\section*{Trap density from the subthreshold swing of a thin-film transistor}

\textbf{Conventions.} The channel is $n$-type, $q>0$ is the elementary charge, and an electron carries $-q$. The film has thickness $t_s$ and lies on a gate dielectric of capacitance $C_i$ per area. $N$ is the bulk trap density per volume and energy; $D$ is the interface trap density per area and energy. The potential $\psi$ of the film is measured from flat band, where $V_G=V_{FB}$ and the film is neutral. The swing is $S=dV_G/d\log_{10}I$ at fixed drain voltage $V_D$, in volts per decade.

\textbf{Premises.} $N$ and $D$ are constant in energy over the range that the Fermi level sweeps, and this range stays many $kT$ away from the ends of the trap distribution. Traps are in equilibrium with the local free electrons. Free electrons are nondegenerate and have constant mobility $\mu$. The channel is long, so the gradual-channel approximation applies. Problems 1 to 3 take $\psi$ as uniform across the film thickness; Problem 4 derives the condition for this.

\subsection*{Problem 1. Charge stored in traps}

Find the trapped sheet density added when the film potential rises from 0 to $\psi$.

\textbf{Solution.} With uniform potential, bulk and interface traps shift together. Their density per area and energy is
\begin{equation}
G=t_sN+D .
\end{equation}
Measure energies from a level fixed to the film. For traps between $E_1$ and $E_2$,
\begin{equation}
n_t=G\int_{E_1}^{E_2} f(E)\,dE,\qquad f(E)=\frac{1}{1+e^{(E-E_F)/kT}} .
\end{equation}
Since $\partial f/\partial E_F=-\partial f/\partial E$,
\begin{equation}
\frac{dn_t}{dE_F}=G\,[f(E_1)-f(E_2)]\;\to\; G
\end{equation}
for $E_F-E_1\gg kT$ and $E_2-E_F\gg kT$. A potential $\psi$ lowers the film states by $q\psi$, so $E_F$ rises by $q\psi$ relative to them:
\begin{equation}
\Delta n_t=Gq\psi .
\end{equation}
Each added electron changes the charge by $-q$, for donor-like and acceptor-like traps alike.

\subsection*{Problem 2. Gate voltage against film potential}

Find $dV_G/d\psi$ with source and drain grounded.

\textbf{Solution.} The gate voltage divides between dielectric and film. The gate charge balances the added electrons, trapped and free:
\begin{equation}
V_G-V_{FB}=\psi+\frac{q}{C_i}\,(\Delta n_t+\Delta n).
\end{equation}
The free sheet density obeys $n=n_0e^{q\psi/kT}$, hence $dn/d\psi=qn/kT$ and
\begin{equation}
\frac{dV_G}{d\psi}=1+\frac{q^2}{C_i}\left(G+\frac{n}{kT}\right).
\end{equation}
Subthreshold operation is taken to mean $n\ll kT\,G$. The free term then drops out, leaving a constant slope:
\begin{equation}
V_G-V_{FB}=m\psi,\qquad m=1+\frac{q^2(t_sN+D)}{C_i}.
\end{equation}

\subsection*{Problem 3. Current and swing}

Apply a drain voltage $V_D>0$ to a channel of width $W$ and length $L$. Find $I$ and $S$.

\textbf{Solution.} Let $V(y)$ run from 0 at the source to $V_D$ at the drain, with the local electron quasi-Fermi energy lowered by $qV$. Trap filling now follows $\psi-V$:
\begin{equation}
V_G-V_{FB}=\psi+\frac{q^2G}{C_i}(\psi-V).
\end{equation}
Subtracting $V$ from both sides gives
\begin{equation}
V_G-V_{FB}-V=m(\psi-V).
\end{equation}
The free density is therefore
\begin{equation}
n=n_0\exp\frac{q(V_G-V_{FB}-V)}{mkT}.
\end{equation}
The current magnitude $I=W\mu qn\,dV/dy$ is the same at every $y$. Integration along the channel yields
\begin{equation}
I=\frac{W}{L}\mu q\int_0^{V_D}n\,dV
=\frac{W}{L}\mu n_0\,mkT\,e^{q(V_G-V_{FB})/mkT}\left(1-e^{-qV_D/mkT}\right).
\end{equation}
At fixed $V_D$, $d\ln I/dV_G=q/(mkT)$, so
\begin{equation}
S=\ln(10)\,\frac{kT}{q}\left[1+\frac{q^2(t_sN+D)}{C_i}\right].
\end{equation}
The drain voltage changes the prefactor of $I$ but not $S$.

\subsection*{Problem 4. When is the film thin?}

Drop the uniform potential. Let the film have permittivity $\varepsilon_s$, interface traps at the dielectric ($x=0$), and zero field at the back surface ($x=t_s$). Bound $S$ for $qV_D\ll kT$.

\textbf{Solution.} The trapped charge density is $-q^2N\psi$. Poisson's equation becomes
\begin{equation}
\psi''=\frac{\psi}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon_s}{q^2N}} .
\end{equation}
With $\psi(0)=\psi_s$ and $\psi'(t_s)=0$,
\begin{equation}
\psi=\psi_s\,r(x),\qquad r(x)=\frac{\cosh[(t_s-x)/\lambda]}{\cosh(t_s/\lambda)} .
\end{equation}
Since $\int_0^{t_s}r\,dx=\lambda\tanh(t_s/\lambda)$, the gate relation is $V_G-V_{FB}=m_\lambda\psi_s$ with
\begin{equation}
m_\lambda=1+\frac{q^2}{C_i}\left[N\lambda\tanh\frac{t_s}{\lambda}+D\right].
\end{equation}
At small $V_D$ the current is proportional to $\int_0^{t_s}e^{q\psi/kT}dx$, so
\begin{equation}
\frac{d\ln I}{d\psi_s}=\frac{q}{kT}\,\bar r,\qquad
\bar r=\frac{\int_0^{t_s} r\,e^{q\psi_s r/kT}dx}{\int_0^{t_s} e^{q\psi_s r/kT}dx}.
\end{equation}
The mean $\bar r$ lies between the smallest and largest $r$, which are $1/\cosh(t_s/\lambda)$ and 1. Therefore
\begin{equation}
\ln(10)\frac{kT}{q}\,m_\lambda\;\le\; S\;\le\;\ln(10)\frac{kT}{q}\,m_\lambda\cosh\frac{t_s}{\lambda}.
\end{equation}
For $t_s/\lambda\to0$ at fixed $t_sN$, $N\lambda\tanh(t_s/\lambda)\to t_sN$ and $\cosh(t_s/\lambda)\to1$. Both bounds then reach the result of Problem 3. The film is thin when $t_s\ll\lambda$.

\subsection*{Problem 5. Reading traps from a measured swing}

A model transistor has an oxide-semiconductor film of 6 nm on a gate oxide of 50 nm. The relative permittivities are assumed to be 10 for the film and 9 for the gate oxide. At 300 K and $qV_D\ll kT$, a made-up reading gives $S=90$ mV per decade.

(a) Find $t_sN+D$. (b) Can $N$ and $D$ be separated? (c) Check the premises. (d) What does a second film of 3 nm add?

\textbf{Solution.} (a) Inverting the swing formula gives
\begin{equation}
t_sN+D=\frac{C_i}{q^2}\left[\frac{qS}{\ln(10)\,kT}-1\right].
\end{equation}
The trap-free swing $\ln(10)kT/q$ is 59.5 mV per decade, so the bracket is 0.512. With $C_i=\varepsilon_i/t_i$, where $\varepsilon_i$ and $t_i$ are the permittivity and thickness of the gate oxide, $C_i/q^2$ is 9.95 per $\mu\mathrm{m}^2$ and meV. Hence $t_sN+D$ is 5.09 per $\mu\mathrm{m}^2$ and meV.

(b) No. One equation holds two unknowns, and every pair $N,D\ge0$ on the line $t_sN+D=G$ gives the same $S$. Three such pairs follow, with $N$ per $\mu\mathrm{m}^3$ and meV, $D$ per $\mu\mathrm{m}^2$ and meV, and swings in mV per decade from the formula of Problem 3.

\begin{center}
\begin{tabular}{lcccc}
Traps & $N$ & $D$ & $S$, first film & $S$, second film\\
\hline
all bulk & 849 & 0 & 90.0 & 74.8\\
half each & 424 & 2.55 & 90.0 & 82.4\\
all interface & 0 & 5.09 & 90.0 & 90.0
\end{tabular}
\end{center}

The reading does set upper limits: $N\le G/t_s$ and $D\le G$, the entries of the first and last rows.

(c) The all-bulk pair has the largest $N$, hence the shortest $\lambda$, which is 25.5 nm. There $t_s/\lambda$ is 0.235, and the bounds of Problem 4 are 89.5 and 91.9 mV per decade. They enclose the reading. The free-electron term of Problem 2 stays below 1 percent of the trap term while $n$ is below 1.32 per $\mu\mathrm{m}^2$.

(d) Let both films share $N$, $D$, $C_i$ and $T$. Subtracting their swing formulas, with thicknesses $t_1,t_2$ and swings $S_1,S_2$, removes $D$:
\begin{equation}
N=\frac{C_i\,(S_1-S_2)}{\ln(10)\,q\,kT\,(t_1-t_2)} .
\end{equation}
Then $D=G_1-t_1N$, where $G_1$ is the sum found for the first film. The last two columns of the table show the distinction: if all traps are in the bulk, the thinner film has the lower swing; if all are at the interface, both films have the same swing. A single swing fixes the sum $t_sN+D$; a second thickness separates its two parts under the stated sharing of parameters.

The swing $S$ from the formula of Problem 3 is plotted against film thickness for the three trap pairs of the table, with $N$ and $D$ fixed along each line, at 300 K and with the same gate oxide of 50 nm. All three lines meet at the first film's thickness of 6 nm, where the reading cannot tell them apart, and lie apart at the second film's 3 nm. The slope of a line grows with its bulk density $N$ and vanishes when all traps are at the interface.

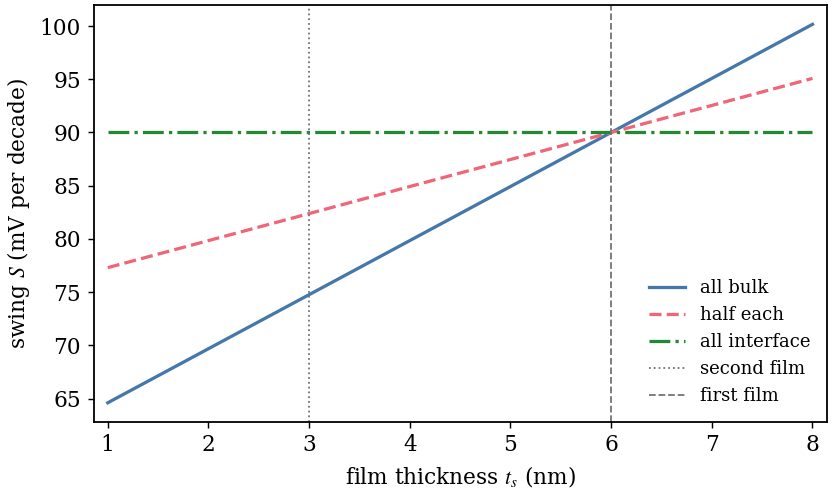

